# A feed ratio that the gas does not keep: counting solids in SiC deposition under argon

The attempt worked below is **wrong**. It carries the Si:C ratio of the feed over to the gas and concludes from the phase rule that free carbon cannot deposit together with SiC. That ratio stops being a constraint on the gas once a solid takes up carbon without silicon. The mended count lets both solids coexist with the gas over a range of temperature and pressure.

## System and conventions

The system is closed and at equilibrium at temperature $T$ and total pressure $p$. The gas is ideal. The solids are pure, do not mix, and have chemical potentials independent of pressure. Argon, the carrier, enters no reaction and no solid. The standard pressure $p^\circ$ is 100 kPa, and $\tilde p=p/p^\circ$. Italic $C$ counts components and upright C is carbon. $P$ counts phases, including the gas, and $F$ is the number of intensive variables that can be chosen freely.

The feed is one mole of CH₃SiCl₃ with $h$ moles of H₂ and $z$ moles of Ar, and all amounts are per mole of this precursor. The model takes the precursor as fully decomposed. It admits the gases H₂, HCl, SiCl₄, CH₄ and Ar and the solids SiC and C. Solid silicon is tested for at the end of the calculation.

The formula matrix $A$ gives the number of atoms of each element in each species. With rows Si, C, Cl, H, Ar and columns H₂, HCl, SiCl₄, CH₄, Ar, SiC, C, the matrix and the element amounts $\mathbf b$ of the feed are

$$
A=\begin{pmatrix}0&0&1&0&0&1&0\\0&0&0&1&0&1&1\\0&1&4&0&0&0&0\\2&1&0&4&0&0&0\\0&0&0&0&1&0&0\end{pmatrix},\qquad
\mathbf b=\begin{pmatrix}1\\1\\3\\2h+3\\z\end{pmatrix}.
$$

The first five columns have a determinant of magnitude 2, so the rank is $C=5$. Let $s$ be the amount of SiCl₄ and $m$ the amount of CH₄; these are the amounts of silicon and of carbon in the gas. The element balances $A\mathbf n=\mathbf b$ then give the other amounts and the total amount of gas $N$:

$$
\begin{aligned}
n_{\mathrm{HCl}}&=3-4s, & n_{\mathrm{H_2}}&=h+2s-2m,\\
n_{\mathrm{SiC}}&=1-s, & n_{\mathrm C}&=s-m,\\
N&=N_0-s-m, & N_0&=h+z+3.
\end{aligned}\tag{1}
$$

Seven species and five components leave two independent reactions:

$$
\mathrm{C+2H_2\rightleftharpoons CH_4},\qquad
\mathrm{SiC+4HCl\rightleftharpoons SiCl_4+C+2H_2}.
$$

Their extents are $m$ and $s$. With SiC present, their mass-action laws are

$$
K_1=\frac{mN}{a_{\mathrm C}\,\tilde p\,n_{\mathrm{H_2}}^2},\qquad
K_2=\frac{a_{\mathrm C}\,s\,n_{\mathrm{H_2}}^2N}{\tilde p\,n_{\mathrm{HCl}}^4}.\tag{2}
$$

Here $a_{\mathrm C}$ is the carbon activity relative to the pure solid. At equilibrium a solid that is present has activity 1, and a solid that is absent has activity at most 1. The reaction Si + C ⇌ SiC fixes the silicon activity through $K_3=1/(a_{\mathrm{Si}}a_{\mathrm C})$.

The worked case has $T$ = 1300 K, $p$ = 100 kPa, $h$ = 4 and $z$ = 13. The equilibrium constants at this temperature are assumed round values: $K_1$ = 0.01, $K_2$ = 5 and $K_3$ = 300. Every numerical result below belongs to this model.

## The wrong attempt

The question is whether the deposit contains free carbon, and how much SiC forms.

**Step 1.** Suppose that gas, SiC and carbon coexist. With $C=5$ and $P=3$, the phase rule gives $C+2-P=4$ degrees of freedom before composition constraints.

**Step 2.** Hydrogen, chlorine and argon enter neither solid. The gas therefore keeps the feed ratios H:Cl and Ar:Cl, which are two constraints.

**Step 3 (faulty).** The precursor brings one silicon atom for each carbon atom, and SiC removes them in that same ratio. The gas therefore keeps Si:C = 1, that is $s=m$, which is a third constraint.

**Step 4.** This leaves $F=4-3=1$. Choosing both $T$ and $p$ would take two degrees of freedom, so the two solids cannot coexist at an arbitrary operating point. The attempt keeps SiC and drops carbon.

**Step 5.** Multiplying the two laws in (2) eliminates $a_{\mathrm C}$. With $s=m$ and $\kappa=\tilde p\sqrt{K_1K_2}$, the square root of the product reads

$$
s\,(N_0-2s)=\kappa\,(3-4s)^2 .
$$

The root with $0<s<3/4$, which keeps the amount of HCl positive, is

$$
s_{\mathrm w}=\frac{18\kappa}{B+\sqrt{B^2-36\kappa(16\kappa+2)}},\qquad B=N_0+24\kappa .\tag{3}
$$

**Wrong answer.** With $s_{\mathrm w}$ = 0.0808, the deposit is pure SiC, 0.919 mol per mole of precursor, and the count seems to show that no choice of $h$ gives free carbon over a range of $T$ and $p$.

## The symptom

The attempt declares carbon absent, so its gas must have $a_{\mathrm C}\le1$. For $s=m$, equation (1) gives $n_{\mathrm{H_2}}=h$, and the first law in (2) becomes

$$
a_{\mathrm C}^{\mathrm w}=\frac{s_{\mathrm w}(N_0-2s_{\mathrm w})}{K_1\tilde p\,h^2}
=\sqrt{\frac{K_2}{K_1}}\left(\frac{3-4s_{\mathrm w}}{h}\right)^2 .\tag{4}
$$

In the worked case this is 10.0. The supposed equilibrium gas is supersaturated in the solid that the attempt has ruled out.

The Gibbs energy shows that such a state is not an equilibrium. The two reactions have standard Gibbs energies $-RT\ln K_1$ and $-RT\ln K_2$, with $R$ the gas constant. Up to a constant,

$$
\frac{G}{RT}=-m\ln K_1-s\ln K_2+\sum_{i\in\text{gas}}n_i\ln\frac{\tilde p\,n_i}{N}.\tag{5}
$$

Differentiating with the amounts (1) gives

$$
\frac{1}{RT}\frac{\partial G}{\partial m}=\ln\frac{mN}{K_1\tilde p\,n_{\mathrm{H_2}}^2},\qquad
\frac{1}{RT}\frac{\partial G}{\partial s}=\ln\frac{s\,n_{\mathrm{H_2}}^2N}{K_2\tilde p\,n_{\mathrm{HCl}}^4}.\tag{6}
$$

The first logarithm is $\ln a_{\mathrm C}$. At fixed $s$, each mole of CH₄ that decomposes adds one mole of solid carbon, so $\partial G/\partial n_{\mathrm C}=-RT\ln a_{\mathrm C}$. Starting from the attempt's answer, the first carbon to deposit lowers $G$ by 24.9 kJ per mole of carbon. The answer is therefore not the minimum of $G$.

## The faulty line

The fault is in Step 3. It accounts for what SiC takes from the gas and leaves out the second solid, although Step 1 has assumed that solid to be present. The balances (1) say

$$
s-m=n_{\mathrm C}.
$$

Setting $s=m$ is therefore the same as setting $n_{\mathrm C}=0$. The attempt put the absence of free carbon into its premises and then read it out of the count.

With solid carbon present, the difference of the silicon and carbon balances is still an equation, but it contains a new unknown, the amount $n_{\mathrm C}$. It determines that amount and places no restriction on the gas. Step 2 stands, because neither solid contains H, Cl or Ar.

## The mended derivation

### Counting variables and equations

At chemical equilibrium the chemical potential of each species is a sum over its atoms, $\mu_i=\sum_e A_{ei}\lambda_e$. The element potentials $\lambda_e$ are the Lagrange multipliers of the element balances, and $C$ independent combinations of them enter. Together with $T$ and $p$ they make $C+2$ intensive variables.

Each phase supplies one equation. In the gas the mole fractions sum to 1, and each solid $k$ has the chemical potential of the pure substance:

$$
\sum_{i\in\text{gas}}\frac{1}{\tilde p}\exp\frac{\sum_eA_{ei}\lambda_e-\mu_i^\circ(T)}{RT}=1,\qquad
\sum_eA_{ek}\lambda_e=\mu_k^\circ(T).\tag{7}
$$

Let $Q$ be the number of further relations that involve intensive variables and no amounts of phases. Provided all these equations are independent,

$$
\boxed{F=C+2-P-Q}\tag{8}
$$

with the carrier included in $C$.

### Which feed ratios count

A feed ratio is a linear relation $\mathbf c\cdot\mathbf b=0$. For Si:C = 1 the vector is $\mathbf c=(1,-1,0,0,0)$. Write $\mathbf a_k$ for the column of $A$ that belongs to solid $k$. The gas holds the element amounts $\mathbf b_{\text{gas}}=\mathbf b-\sum_k n_k\mathbf a_k$, so

$$
\mathbf c\cdot\mathbf b_{\text{gas}}=-\sum_k n_k\,(\mathbf c\cdot\mathbf a_k).\tag{9}
$$

The gas inherits the ratio, whatever the amounts of the solids, if and only if $\mathbf c\cdot\mathbf a_k=0$ for every solid present. The Si:C vector gives 0 for SiC and $-1$ for carbon. It counts toward $Q$ while SiC is the sole solid, and it drops out when carbon appears. The vectors for H:Cl and Ar:Cl give 0 for both solids.

The vectors that count are those orthogonal to the feed and to all the solids present. In the five-dimensional element space, the feed and SiC span two dimensions and leave $Q=3$. Adding carbon spans a third dimension and leaves $Q=2$.

| State at fixed feed | $P$ | $Q$ | $F$ |
|---|---|---|---|
| Gas + SiC | 2 | 3 | 2 |
| Gas + SiC + carbon | 3 | 2 | 2 |
| Gas + SiC + carbon, with $n_{\mathrm C}=0$ imposed | 3 | 3 | 1 |

The appearance of carbon adds one phase equation and removes one composition constraint. Both $T$ and $p$ remain free. The attempt counted the third row, which is the boundary where the gas is saturated in carbon and none has yet deposited.

### How many solids can coexist

With one inert carrier, $C=C_{\mathrm r}+1$, where $C_{\mathrm r}$ is the number of independent reactive components. With $P_{\mathrm s}$ condensed phases, $P=P_{\mathrm s}+1$. Choosing $T$ and $p$ arbitrarily requires $F\ge2$, and (8) gives

$$
F-2=C_{\mathrm r}-P_{\mathrm s}-Q\ge0,\qquad\text{so}\qquad \boxed{P_{\mathrm s}\le C_{\mathrm r}}.\tag{10}
$$

At this limit the solids fix all reactive element potentials, and hence all reactive partial pressures, as functions of $T$. The carrier makes up the rest of $p$, which requires those partial pressures to sum to less than $p$.

Here $C_{\mathrm r}=4$, so two solids are within the bound. The solids Si, SiC and C obey a tighter bound, because their equations in (7) contain just the two potentials $\lambda_{\mathrm{Si}}$ and $\lambda_{\mathrm C}$. At most two of them coexist at an arbitrary temperature; all three together would require $K_3=1$.

### Solving with both solids

The condition $a_{\mathrm C}=1$ replaces $s=m$. With $k=K_1\tilde p$, $L=h+2s$ and $D=N_0-s$, the first law in (2) is the quadratic $m(D-m)=k(L-2m)^2$. Its root with a positive amount of hydrogen is

$$
m(s)=\frac{2kL^2}{D+4kL+\sqrt{(D+4kL)^2-4k(4k+1)L^2}} .\tag{11}
$$

The second law leaves one equation for $s$ between 0 and 3/4:

$$
s\,\bigl[h+2s-2m(s)\bigr]^2\,\bigl[N_0-s-m(s)\bigr]=K_2\,\tilde p\,(3-4s)^4 .\tag{12}
$$

In the worked case $s$ = 0.233 and $m$ = 0.0100, so $n_{\mathrm C}=s-m$ is positive. Both derivatives in (6) vanish there. The Gibbs energy of an ideal gas with pure solids is convex in the amounts, so this stationary point is the minimum. The silicon activity is $1/K_3$ = 0.00333, below 1, which confirms that solid silicon is absent.

Equations (11) and (12) use the hydrogen, chlorine and argon of the feed, but neither its silicon nor its carbon. As long as both solids remain, changing the supply of Si or C at fixed H, Cl and Ar changes the amounts of the solids and leaves the gas unchanged.

## The size of the error

The table compares the two answers for the worked case, with amounts in moles per mole of precursor.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| SiC deposited | 0.919 | 0.767 |
| Free carbon deposited | 0 | 0.223 |
| SiCl₄ | 0.0808 | 0.233 |
| CH₄ | 0.0808 | 0.0100 |
| HCl | 2.68 | 2.07 |
| Si:C atom ratio in the gas | 1 | 23.3 |
| C:Si atom ratio in the deposit | 1 | 1.29 |
| Carbon activity | 10.0 | 1 |

The attempt overstates the SiC yield by 19.9 % of the true yield. It predicts a single-phase deposit where free carbon makes up 22.6 % of the moles of solid, counted as $n_{\mathrm C}/(n_{\mathrm C}+n_{\mathrm{SiC}})$. The gas ratio that it held at 1 is off by a factor of 23.3. By (5), its state lies 2.92 kJ per mole of precursor above the minimum of $G$.

To see how the error depends on the feed, exchange argon for hydrogen at fixed $h+z$ = 17. Then $N_0$ is constant, and by (3) so is the attempt's SiC yield. Equation (4) becomes

$$
a_{\mathrm C}^{\mathrm w}=\left(\frac{h_*}{h}\right)^2,\qquad
h_*=\left(\frac{K_2}{K_1}\right)^{1/4}(3-4s_{\mathrm w}),\tag{13}
$$

with $h_*$ = 12.7. For $h<h_*$ the carbon-free state is supersaturated, and (11) and (12) give the equilibrium. For $h>h_*$ carbon is absent and (3) holds. The silicon activity stays below 1 up to the point where all the argon has been replaced.

The equilibrium SiC yield climbs toward the attempt's constant 0.919 mol as hydrogen replaces argon, and meets it at $h_*$, just where the free carbon runs out. The plot shows the amounts of the solids per mole of precursor against $h$, at $T$ = 1300 K, $p$ = 100 kPa and $h+z$ = 17. Above $h_*$ the two answers coincide; below it, the less hydrogen the feed holds, the more carbon the attempt misses and the more it overstates the SiC.

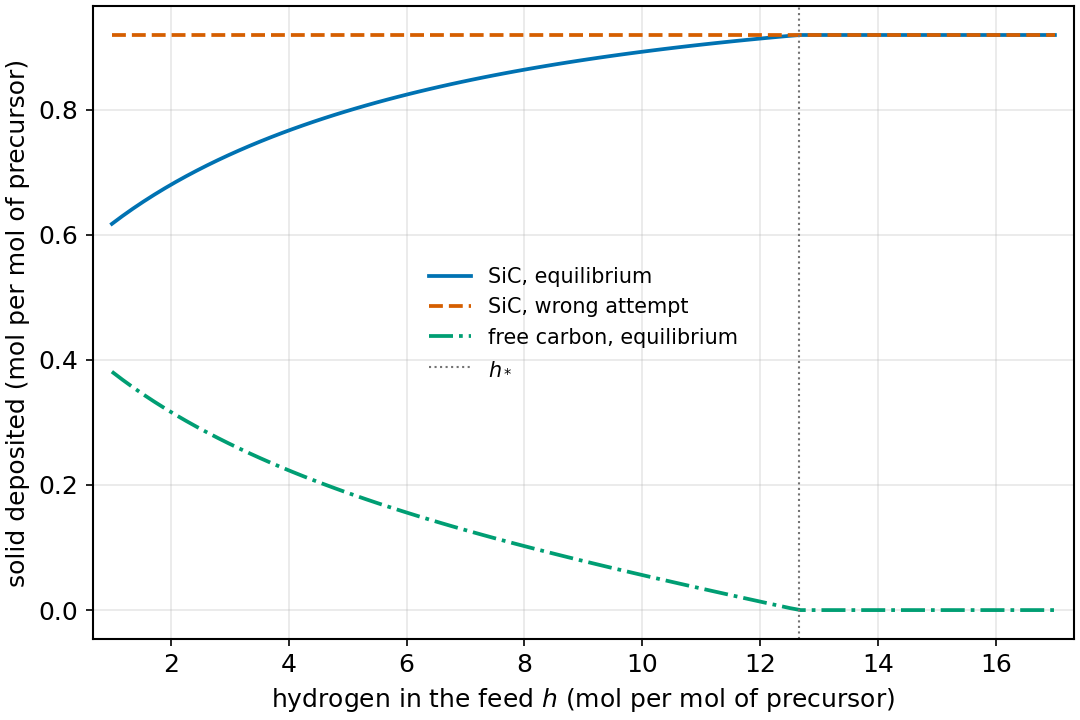

| $h$ | $a_{\mathrm C}^{\mathrm w}$ | Free carbon at equilibrium | SiC at equilibrium | Overstatement of SiC yield (%) |
|---|---|---|---|---|
| 2 | 40.1 | 0.317 | 0.680 | 35.2 |
| 4 | 10.0 | 0.223 | 0.767 | 19.9 |
| 8 | 2.50 | 0.102 | 0.864 | 6.41 |
| 12 | 1.11 | 0.0136 | 0.914 | 0.623 |
| 15 | 0.712 | 0 | 0.919 | 0 |

In the last row the attempt's numbers are right, because SiC is the sole solid and (9) preserves the Si:C ratio. A check at that hydrogen-rich feed would not expose the fault. At a given feed, the condition $h=h_*(T,p)$ is one relation between $T$ and $p$, and it is the state with $F=1$ that Step 4 found. That state is the edge of the region $h<h_*$, throughout which SiC and carbon deposit together.